\section*{Problem}

An undercut silicon guide is a silicon core inside an oxide beam, with a metal heater on top. Thin tethers carry the heat to a frame held at fixed temperature. I want to know what the choice of tethers does to the power and the speed of the phase shifter.

\textbf{Given.} The vacuum wavelength is $\lambda=1550$ nm and the heated length is $L=200$ $\mu$m. The beam cross-section is 3 $\mu$m by 2.5 $\mu$m, core included. The core measures 500 nm by 220 nm, and the heater, which lies outside the beam cross-section, 2 $\mu$m by 100 nm.

\textbf{Assumed model parameters.} The volumetric heat capacities are $s_\mathrm{c}=1.7$, $s_\mathrm{ox}=1.6$ and $s_\mathrm{m}=2.5$ J/(cm$^3$ K) for core, oxide and metal. The thermo-optic slope of the guided mode, at fixed $\lambda$, is $n'=dn_\mathrm{eff}/dT=0.0002$ K$^{-1}$. Two tether designs have thermal conductances per unit guide length $g_A=1$ W/(m K) and $g_B=0.25$ W/(m K).

\textbf{Find}
\begin{enumerate}
\item[(a)] the power $P_\pi$ for a steady phase shift of $\pi$, the time constant $\tau$ and the product $P_\pi\tau$ for each design;
\item[(b)] the time after switching on $P_\pi$ until the phase is short of $\pi$ by a fraction $\varepsilon=0.01$ of $\pi$, and the heater energy spent by then;
\item[(c)] the shortest $\tau$ compatible with $P_\pi\le P_\mathrm{max}=2$ mW, if $g$ may be chosen freely.
\end{enumerate}

\section*{Solution}

\textbf{Premises.} I take core, oxide and heater to share one temperature rise $\theta(t)$ above the frame, uniform along $L$. All heater power $P$ goes into the beam and heater, and heat leaves them through the tethers alone, which store no heat. I hold $L$, $n'$, $g$ and the heat capacity per length $c_\mathrm{th}$ constant.

\textbf{Heat balance.} Stored heat changes at the rate of input minus loss:
\begin{equation}
c_\mathrm{th}L\,\frac{d\theta}{dt}=P-gL\,\theta .
\end{equation}
For a power step at $t=0$ with $\theta(0)=0$, the solution is
\begin{equation}
\theta(t)=\frac{P}{gL}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{c_\mathrm{th}}{g}.
\end{equation}
Here $\tau$ is the $1/e$ time.

\textbf{Phase condition.} The added phase is $\Delta\phi=(2\pi/\lambda)\,n'\theta L$. Setting it to $\pi$ gives the required rise, and the steady state $P=gL\theta$ then gives the power:
\begin{equation}
\theta_\pi=\frac{\lambda}{2n'L},\qquad P_\pi=gL\theta_\pi=\frac{g\lambda}{2n'} .
\end{equation}
The length has cancelled from $P_\pi$. Multiplying by $\tau$ cancels $g$ as well:
\begin{equation}
P_\pi\tau=\frac{\lambda\,c_\mathrm{th}}{2n'} .
\end{equation}
The units are m $\times$ J/(m K) $\times$ K = J. The product equals $c_\mathrm{th}L\theta_\pi$, the heat stored in the beam and heater at a steady shift of $\pi$. Better isolation therefore lowers $P_\pi$ and raises $\tau$ by the same factor, provided that $c_\mathrm{th}$, $n'$ and $\lambda$ stay the same.

\textbf{Heat capacity.} With areas $A_\mathrm{b}$, $A_\mathrm{c}$ and $A_\mathrm{m}$ of beam, core and heater, I subtract the core from the beam so that it is counted once:
\begin{equation}
c_\mathrm{th}=s_\mathrm{ox}(A_\mathrm{b}-A_\mathrm{c})+s_\mathrm{c}A_\mathrm{c}+s_\mathrm{m}A_\mathrm{m}.
\end{equation}
In this order the terms are 11.8, 0.187 and 0.500 $\mu$J/(m K). Their sum is $c_\mathrm{th}=12.5$ $\mu$J/(m K).

\textbf{(a)} Both designs need the same rise, $\theta_\pi=19.4$ K. The formulas for $P_\pi$ and $\tau$ give

\begin{center}
\begin{tabular}{lccc}
Design & $P_\pi$ (mW) & $\tau$ ($\mu$s) & $P_\pi\tau$ (nJ)\\
\hline
$A$ & 3.88 & 12.5 & 48.5\\
$B$ & 0.969 & 50.0 & 48.5
\end{tabular}
\end{center}

Going from $A$ to $B$ divides the power by 4 and multiplies the time constant by 4.

\textbf{(b)} At constant power $P_\pi$ the phase falls short of $\pi$ by $\pi e^{-t/\tau}$. I set this equal to $\varepsilon\pi$:
\begin{equation}
t_\varepsilon=\tau\ln\frac{1}{\varepsilon},\qquad
P_\pi t_\varepsilon=\frac{\lambda c_\mathrm{th}}{2n'}\ln\frac{1}{\varepsilon}.
\end{equation}
The times are 57.6 $\mu$s for $A$ and 230 $\mu$s for $B$. The energy is 223 nJ for both, because $g$ has cancelled again.

\textbf{(c)} Since $P_\pi\tau$ is fixed, the power limit sets a lower bound on the time constant:
\begin{equation}
\tau\ge\frac{\lambda c_\mathrm{th}}{2n'P_\mathrm{max}}=24.2\ \mu\mathrm{s}.
\end{equation}
Equality requires
\begin{equation}
g=\frac{2n'P_\mathrm{max}}{\lambda}=0.516\ \mathrm{W/(m\,K)},
\end{equation}
which lies between $g_B$ and $g_A$. Design $A$ exceeds the power limit. Design $B$ meets it, but with a longer time constant than the limit demands.

The time constant falls as $P_\pi$ rises, and the curve crosses the power limit at $\tau=24.2$ $\mu$s, between the two designs. It shows $\tau$ against $P_\pi$ as $g$ is varied, with $\lambda=1550$ nm, $n'=0.0002$ K$^{-1}$ and $c_\mathrm{th}=12.5$ $\mu$J/(m K) held fixed. Designs that meet the limit lie on the part of the curve to the left of the crossing or at the crossing itself.

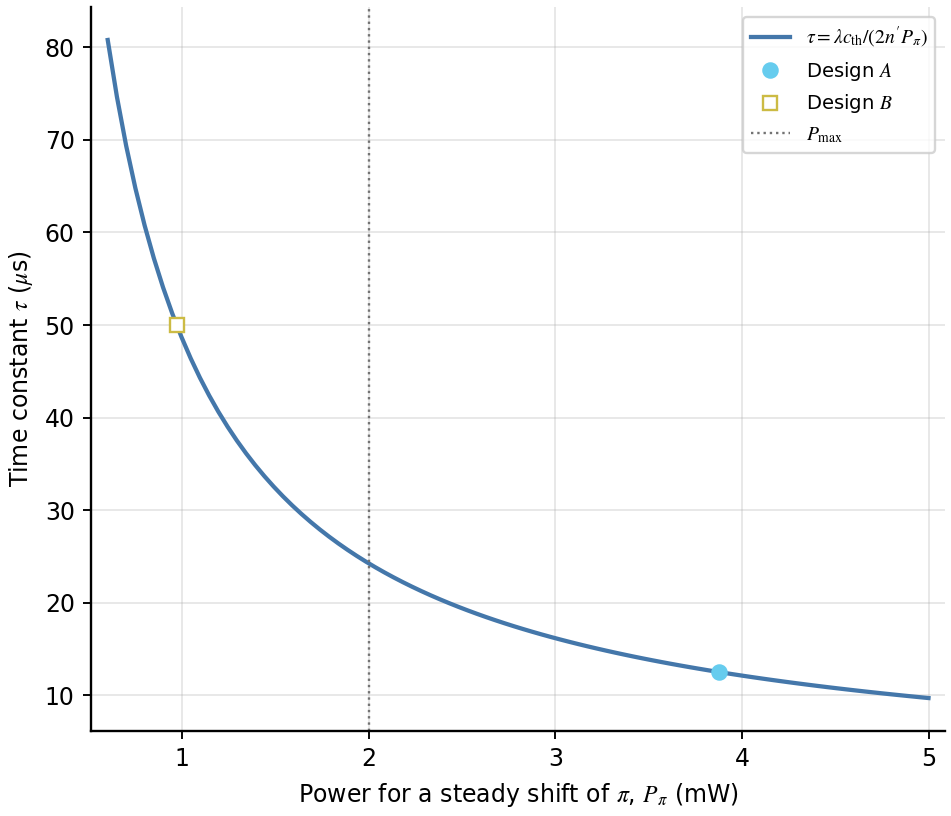

These numbers belong to the model with its assumed heat capacities, slope and conductances.